Question: Is the transit time under a HEMT gate 4L²/(3μu_s), L/v_sat, or their sum?

I am modelling an AlGaN/GaN HEMT at 77 K with gate length L = 2 µm and width W = 100 µm. The gate is u_s = 1 V above threshold, and the drain is biased at the onset of saturation. My assumed model parameters are:

• mobility μ = 5000 cm²/(V s) and saturation velocity v_sat = 2 × 10⁷ cm/s;
• barrier thickness d = 20 nm and relative permittivity ε_b = 9;
• an electron sheet lying Δ = 2 nm inside the GaN.

For GaN I take ε_GaN = 10.4 along c (compiled room-temperature value, Ioffe Institute), assumed unchanged on cooling. The velocity law has two pieces: v = μE up to E_c = v_sat/μ, and v = v_sat above it.

The mobility formula gives τ_μ = 4L²/(3μu_s) = 10.7 ps, and the saturation formula gives τ_v = L/v_sat = 10 ps. Should I pick one or add them? What are the current, the channel charge and the transit time, and how does that time change with gate voltage?

Answer

The transit time of your model is 16.0 ps. It exceeds both estimates and is less than their sum. Your two formulas are the limits of one expression.

1. Premises

Let x run from the source end of the gate (x = 0) to the drain end (x = L), with channel potential V(x) and V(0) = 0. Define the local overdrive

u(x) = V_G − V_T − V(x),

where V_G is the gate voltage and the constant threshold V_T includes the fixed polarisation charge. Write u(0) = u_s and u(L) = u_d.

Assume a steady state, no gate current, and pure drift with the local velocity law. The temperature is uniform and enters through the assumed parameters. In the gradual-channel approximation, the electron charge per area has magnitude Cu, with the constant series capacitance

C = ε₀/(d/ε_b + Δ/ε_GaN).

Taking the current I, channel charge Q and field E = −du/dx as positive magnitudes,

I = WCuv

is independent of x. The transit time is therefore

τ = ∫dx/v = (WC/I) ∫u dx = Q/I,

with both integrals running from 0 to L.

2. Onset of saturation

As u falls along the channel, v must rise to keep I constant. The velocity thus reaches v_sat first at the drain end. At the onset, v = μE still holds along the whole gate:

I = −WCμu du/dx.  (1)

Integrating from source to drain gives

I = WCμ(u_s² − u_d²)/(2L),  (2)

while the onset condition is

I = WCv_sat u_d.  (3)

With V_c = E_c L, equating (2) and (3) gives u_s² − u_d² = 2V_c u_d. Its positive root is

u_d = √(u_s² + V_c²) − V_c.  (4)

3. Charge and delay

Equation (1) gives dx = −(WCμ/I)u du, so

Q = WC ∫u dx = W²C²μ(u_s³ − u_d³)/(3I).  (5)

Divide by I and use (3):

τ = μ(u_s³ − u_d³)/(3v_sat²u_d²).  (6)

The width and capacitance have cancelled.

4. Your numbers

E_c = (2 × 10⁷ cm/s)/(5000 cm²/(V s)) = 4 kV/cm

V_c = 4 kV/cm × 2 µm = 0.800 V

Equation (4) gives u_d = 0.481 V, so the voltage across the gated channel is u_s − u_d = 0.519 V. Next,

C = ε₀/(2.22 nm + 0.192 nm) = 367 nF/cm²

I = 100 µm × 367 nF/cm² × 2 × 10⁷ cm/s × 0.481 V = 35.2 mA.

With u_s³ − u_d³ = 0.889 V³, equation (5) gives Q = 565 fC. Hence

τ = 565 fC / 35.2 mA = 16.0 ps.

Electrons enter at v_sat u_d/u_s = 9.61 × 10⁶ cm/s and speed up to v_sat at the drain end, which is why τ exceeds L/v_sat.

5. The two limits

Introduce r = u_s/u_d, the ratio of exit to entry velocity. From (4),

r = a + √(1 + a²), with a = V_c/u_s,

so r > 1 and r − 1/r = 2a. Using u_d(r² − 1) = 2V_c, equation (6) becomes

τ = (2/3)τ_v [r + 1/(r + 1)].  (7)

For u_s ≪ V_c, r ≈ 2a is large and τ approaches (4/3)aτ_v = 4L²/(3μu_s). This is the diffusive, or mobility-limited, result τ_μ.

For u_s ≫ V_c, r ≈ 1 + a and τ ≈ τ_v(1 + a/2), which tends to L/v_sat.

Expression (7) increases with r, and r decreases with u_s. Raising the gate voltage, with the drain kept at the onset of saturation, therefore shortens the delay monotonically:

u_s (V) | u_d (V) | τ_μ (ps) | τ (ps) | τ/τ_v
0.2 | 0.0246 | 53.3 | 54.9 | 5.49
0.5 | 0.143 | 21.3 | 24.7 | 2.47
1 | 0.481 | 10.7 | 16.0 | 1.60
2 | 1.35 | 5.33 | 12.5 | 1.25
4 | 3.28 | 2.67 | 11.1 | 1.11

6. Why adding them overshoots

In terms of r, τ_μ = (2/3)τ_v(r − 1/r). Subtracting this from (7),

τ − τ_μ = (2/3)τ_v [1/r + 1/(r + 1)].

For r > 1 the bracket lies between 0 and 3/2, so this difference lies between 0 and τ_v. Also, (7) equals τ_v at r = 1 and grows with r. Thus, for any positive overdrive in this model,

max(τ_μ, τ_v) < τ < τ_μ + τ_v.

At your bias the sum is 20.7 ps, which is 29% too long, and the larger single estimate, τ_μ, is 33% too short.

The plot below shows τ, the two estimates and their sum against u_s, with the drain kept at the onset of saturation and L = 2 µm, μ = 5000 cm²/(V s) and v_sat = 2 × 10⁷ cm/s held fixed. The transit time approaches τ_μ at small overdrive and τ_v at large overdrive, always staying above both and below their sum. Your bias lies close to the crossing of τ_μ and τ_v at u_s = 1.07 V, where neither limit is a good approximation.

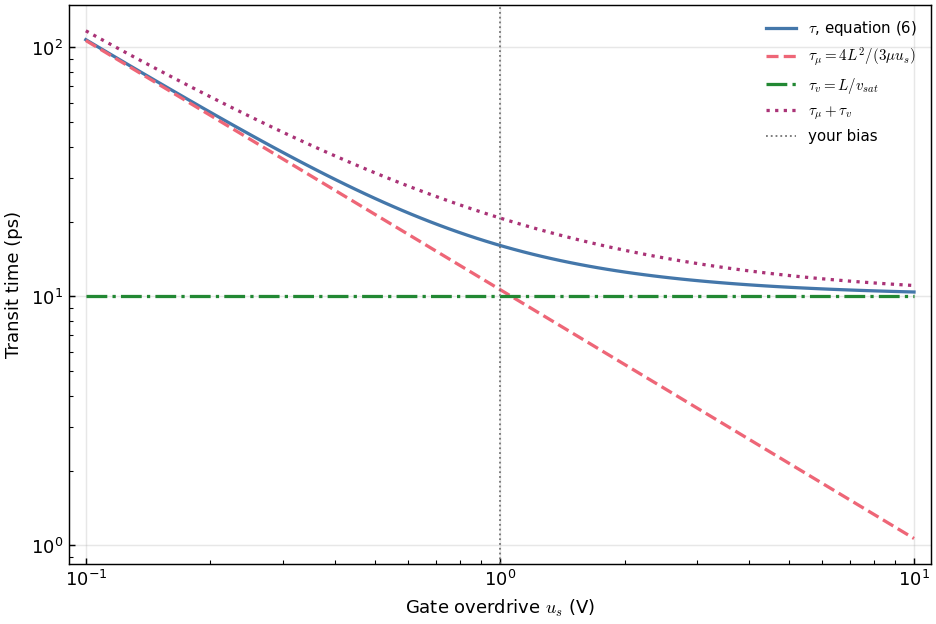

